**Identifiability of the Deal-Grove constants from thickness data**

**1. Growth law and parameters**

Dry oxidation of the carbon face of 4H-SiC at fixed temperature and oxygen pressure is represented here by a linear-parabolic model. The oxide thickness x(t) is taken to obey

dx/dt = B/(2x + A), x(0) = 0, (1)

with constants A > 0 and B > 0. At x = 0 the growth rate is B/A. This initial rate is called the linear rate constant,

k = B/A, (2)

and B is the parabolic rate constant. Separating the variables in (1) gives (2x + A) dx = B dt. Integration from zero thickness at zero time gives x² + Ax = Bt, and division by B gives

x²/B + x/k = t. (3)

The positive root of this quadratic equation is

x(t) = −A/2 + √(A²/4 + Bt). (4)

Because the right-hand side of (1) is positive, x increases strictly with t. Distinct times therefore give distinct thicknesses, and every positive time gives a positive thickness.

The parameters to be calibrated are θ₁ = ln B and θ₂ = ln k. Each logarithm is taken of the constant divided by a fixed reference value with the same unit. The reference value drops out of all derivatives, and a small change of θ₁ or θ₂ is a relative change of B or k. A derivative with respect to ln B is taken at fixed k and t, and a derivative with respect to ln k at fixed B and t. The quantity A = B/k is thus not held fixed in either derivative.

**2. Measurement model and Fisher matrix**

Thicknesses y₁, …, yₙ are read at known times t₁, …, tₙ. The premises are

yᵢ = xᵢ + rᵢ, xᵢ = x(tᵢ), (5)

where the errors rᵢ are independent and Gaussian, with mean zero and the same known standard deviation σ. The logarithm of the likelihood is

ℓ = −n ln(σ√(2π)) − Σᵢ (yᵢ − xᵢ)²/(2σ²). (6)

Denote the two sensitivities of the i-th thickness by

pᵢ = ∂xᵢ/∂ln B, qᵢ = ∂xᵢ/∂ln k. (7)

Differentiation of (6) then gives

∂ℓ/∂ln B = Σᵢ rᵢpᵢ/σ², ∂ℓ/∂ln k = Σᵢ rᵢqᵢ/σ². (8)

The Fisher matrix F is the expectation of the products of these derivatives. Independence and zero mean give E[rᵢrⱼ] = 0 for i ≠ j, and the Gaussian variance gives E[rᵢ²] = σ². The double sums collapse to single sums:

F_BB = Σᵢ pᵢ²/σ², F_kk = Σᵢ qᵢ²/σ², F_Bk = Σᵢ pᵢqᵢ/σ². (9)

The subscripts B and k refer to the logarithmic parameters.

The inverse of F has a direct meaning in calibration. Let J be the n × 2 matrix with rows (pᵢ, qᵢ), so that F = JᵀJ/σ². Linearise the model about the true parameters: the vector of deviations yᵢ − xᵢ is then Jδ + r, where δ is a trial parameter shift whose true value is zero. If JᵀJ is invertible, least squares gives the estimate (JᵀJ)⁻¹Jᵀr. Its covariance matrix is

(JᵀJ)⁻¹Jᵀ(σ²I)J(JᵀJ)⁻¹ = σ²(JᵀJ)⁻¹ = F⁻¹. (10)

For the nonlinear model, the Cramér-Rao theorem makes F⁻¹ a lower bound on the covariance matrix of any unbiased estimator, under its regularity conditions and for invertible F.

**3. The two sensitivities**

Equation (3) defines x implicitly. Differentiate it with respect to ln B at fixed k and t. Since ∂(1/B)/∂ln B = −1/B,

(2x/B + 1/k) p − x²/B = 0. (11)

By (2), 1/k = A/B, so the bracket equals (2x + A)/B. Hence

p = x²/(2x + A). (12)

Differentiation of (3) with respect to ln k at fixed B and t gives in the same way

(2x/B + 1/k) q − x/k = 0. (13)

Inserting 1/k = A/B once more,

q = Ax/(2x + A). (14)

Both sensitivities are positive for x > 0, and both have the unit of length. Their ratio is

p/q = x/A. (15)

A reading with x < A responds more strongly to a relative change of k, and a reading with x > A responds more strongly to a relative change of B.

The sum of the sensitivities provides a check. Multiplying B and k by a common factor leaves A unchanged and, by (3), has the same effect as multiplying t by that factor. Therefore p + q must equal t dx/dt. From (12) and (14), p + q = (x² + Ax)/(2x + A). Since x² + Ax = Bt, this is Bt/(2x + A), which is t dx/dt by (1).

**4. The determinant as a sum over pairs**

From (9),

σ⁴ det F = (Σᵢ pᵢ²)(Σⱼ qⱼ²) − (Σᵢ pᵢqᵢ)(Σⱼ pⱼqⱼ)
= Σᵢ Σⱼ (pᵢ²qⱼ² − pᵢqᵢpⱼqⱼ). (16)

Exchanging the names i and j leaves the double sum unchanged. The average of the two forms is

σ⁴ det F = ½ Σᵢ Σⱼ (pᵢ²qⱼ² + pⱼ²qᵢ² − 2pᵢqⱼpⱼqᵢ)
= ½ Σᵢ Σⱼ (pᵢqⱼ − pⱼqᵢ)². (17)

Terms with i = j vanish, and each pair with i ≠ j occurs twice. Thus

det F = σ⁻⁴ Σ_{i<j} Mᵢⱼ², Mᵢⱼ = pᵢqⱼ − pⱼqᵢ. (18)

Insert (12) and (14):

Mᵢⱼ = (xᵢ²·Axⱼ − xⱼ²·Axᵢ)/[(2xᵢ + A)(2xⱼ + A)]
= Axᵢxⱼ(xᵢ − xⱼ)/[(2xᵢ + A)(2xⱼ + A)]. (19)

The Fisher determinant for ln B and ln k is therefore

det F = σ⁻⁴ Σ_{i<j} {Axᵢxⱼ(xᵢ − xⱼ)/[(2xᵢ + A)(2xⱼ + A)]}². (20)

Each Mᵢⱼ has the unit of length squared, so det F is dimensionless.

The choice of parameters enters through a Jacobian. For the pair ln B and ln A, the relation ln k = ln B − ln A gives a transformation matrix with determinant −1. Its square multiplies det F, so (20) holds for that pair as well. For the pair B and k themselves, the derivatives acquire factors 1/B and 1/k, and the determinant becomes det F/(Bk)².

**5. When the constants are identifiable**

Every term of (20) is a square. A term vanishes if one of its thicknesses is zero or if its two thicknesses coincide; otherwise it is positive. Hence det F > 0 if and only if the data contain at least two distinct positive thicknesses. By the monotonic growth found in Section 1, this means at least two distinct positive oxidation times.

Repeating a reading at one time does not remove the degeneracy. If all thicknesses equal x > 0, a parameter shift leaves them unchanged to first order when p δln B + q δln k = 0. With (15) this becomes

δln k = −(x/A) δln B. (21)

The degeneracy extends beyond small shifts. Division of (3) by x gives

x(1/B) + 1/k = t/x. (22)

For one pair (t, x), this is a straight line in the plane of 1/B and 1/k. All positive points on it predict the same thickness at that time. A second pair with another thickness gives a line of another slope, and two such lines meet in one point. For error-free thicknesses x₁ ≠ x₂, subtraction of the two equations gives

B = (x₂ − x₁)/(t₂/x₂ − t₁/x₁), (23)

after which (22) gives k. Two distinct positive times therefore determine both constants globally within the model, as well as locally.

**6. Uncertainties and limiting regimes**

For det F > 0, inversion of the 2 × 2 matrix gives the variances

V_B = F_kk/det F, V_k = F_BB/det F, (24)

and the correlation coefficient

ρ = −F_Bk/√(F_BB F_kk). (25)

Since all p and q are positive at positive thickness, ρ is negative: an estimate of B that is too high tends to accompany an estimate of k that is too low. From (25), det F = F_BB F_kk(1 − ρ²), so the determinant contains both the strength of the two responses and their distinguishability.

It also fixes the area of a confidence ellipse. The region δᵀFδ ≤ c has semi-axes √(c/λ₁) and √(c/λ₂), where λ₁ and λ₂ are the eigenvalues of F. Its area is πc/√(λ₁λ₂) = πc/√(det F).

Now keep n positive thicknesses fixed, not all equal, and vary A. In the linear regime A → ∞, (12) and (14) give p ≈ x²/A and q → x, while (19) gives Mᵢⱼ ≈ xᵢxⱼ(xᵢ − xⱼ)/A. With P = Σ_{i<j}[xᵢxⱼ(xᵢ − xⱼ)]²,

V_B ≈ σ²A² Σᵢxᵢ²/P, V_k → σ² Σᵢxᵢ⁴/P. (26)

The variance of ln B grows as A², whereas that of ln k stays finite. The data then fix the linear constant and lose the parabolic one.

In the parabolic regime A → 0, p → x/2 and q ≈ A/2, while Mᵢⱼ ≈ A(xᵢ − xⱼ)/4. With Q = Σ_{i<j}(xᵢ − xⱼ)²,

V_B → 4nσ²/Q, V_k ≈ 4σ² Σᵢxᵢ²/(A²Q). (27)

Here the variance of ln k diverges as 1/A², whereas that of ln B stays finite. The determinant tends to zero in both regimes, for opposite reasons.

Which constant do the data lose as A changes? The standard deviations √V_B of ln B and √V_k of ln k are plotted in units of σ/x₂ against A/x₂, for one reading at each of two fixed thicknesses, x₁ = x₂/2 and x₂. Towards small A the curve for ln k climbs while that for ln B levels off; towards large A the roles are exchanged, and only where the curves cross are both constants determined equally well.

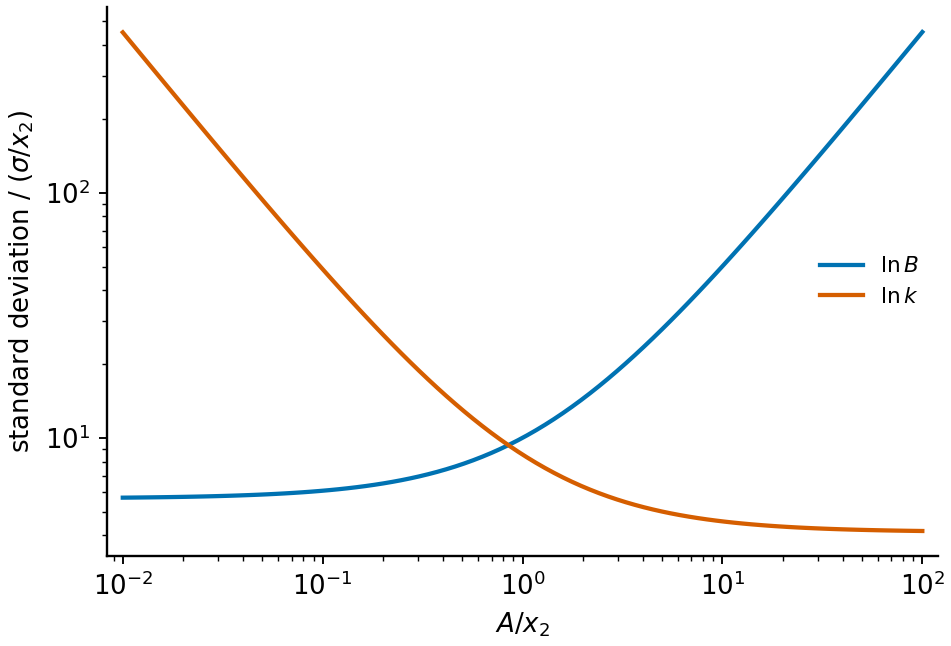

**7. The best pair of oxidation times**

Let two thicknesses be chosen between zero and a largest permitted value X, so that det F is as large as possible. Scale them as u = x₁/A and v = x₂/A with 0 < u < v. Equation (19) gives |M₁₂| = A²g with

g(u, v) = uv(v − u)/[(2u + 1)(2v + 1)]. (28)

First vary v at fixed u:

∂ln g/∂v = 1/v + 1/(v − u) − 2/(2v + 1). (29)

Since 1/v − 2/(2v + 1) = 1/[v(2v + 1)] > 0, the derivative is positive. The larger thickness must therefore be X, and v = X/A.

Next vary u at this v:

∂ln g/∂u = 1/u − 2/(2u + 1) − 1/(v − u)
= 1/[u(2u + 1)] − 1/(v − u). (30)

The first term decreases with u, from infinity at u → 0. The second term, before its minus sign, increases to infinity as u → v. The derivative thus changes sign once, from positive to negative, and its zero is the maximum. The condition v − u = u(2u + 1) is equivalent to

u² + u = v/2. (31)

Its positive root gives the smaller thickness,

x₁ = (A/2)[−1 + √(1 + 2X/A)]. (32)

The corresponding time has a simpler form. Multiplying (31) by A² gives x₁² + Ax₁ = AX/2. The left side is Bt₁, so

t₁ = AX/(2B) = X/(2k). (33)

The early reading belongs at half the time in which growth at the constant initial rate k would reach X. The late time is t₂ = X(X + A)/B, and hence t₁/t₂ = A/[2(X + A)], which is less than 1/2. Equation (33) contains k, one of the constants sought, so the plan is computed from a provisional value of k.

If each of the two readings is repeated m times independently, every element of F is multiplied by m. The determinant is multiplied by m², and the best two thicknesses remain the same.

**8. Illustration: a model oxide on the carbon face of 4H-SiC**

Consider a model of dry oxidation on this face with the assumed constants B = 0.5 nm²/s and k = 0.01 nm/s, and an assumed reading error σ = 0.5 nm. These give A = 50 nm. The results below belong to this model. Four independent readings are planned at the times in the first column; the other columns follow from (4), (12) and (14).

| t (s) | x (nm) | p (nm) | q (nm) |
|---|---|---|---|
| 1800 | 14.1 | 2.53 | 9.00 |
| 3600 | 24.2 | 5.97 | 12.3 |
| 7200 | 40 | 12.3 | 15.4 |
| 14400 | 63.5 | 22.8 | 17.9 |

The sums in (9) are F_BB = 2850, F_kk = 3160 and F_Bk = 2780. The six pairs in (20) give

det F = 1.30 × 10⁶.

The constants are identifiable. By (24), the standard deviations are 0.0493 for ln B and 0.0468 for ln k, with correlation coefficient ρ = −0.925. In the linearised model these are the standard deviations of the least-squares estimates.

Now keep four readings and the largest thickness X = 63.5 nm, but take two readings at each of the times from Section 7. Equation (33) puts the early pair at t₁ = 3170 s, where (32) gives x₁ = 22.0 nm. The late pair stays at 14400 s. With m = 2,

det F = 4M₁₂²/σ⁴ = 1.94 × 10⁶.

This determinant is larger than that of the first plan by a factor 1.49, and the area of the confidence ellipse at equal c is multiplied by 0.820. The standard deviation of ln B falls to 0.0435, while that of ln k rises to 0.0474. The second plan thus reduces the joint uncertainty at the price of a larger uncertainty in k.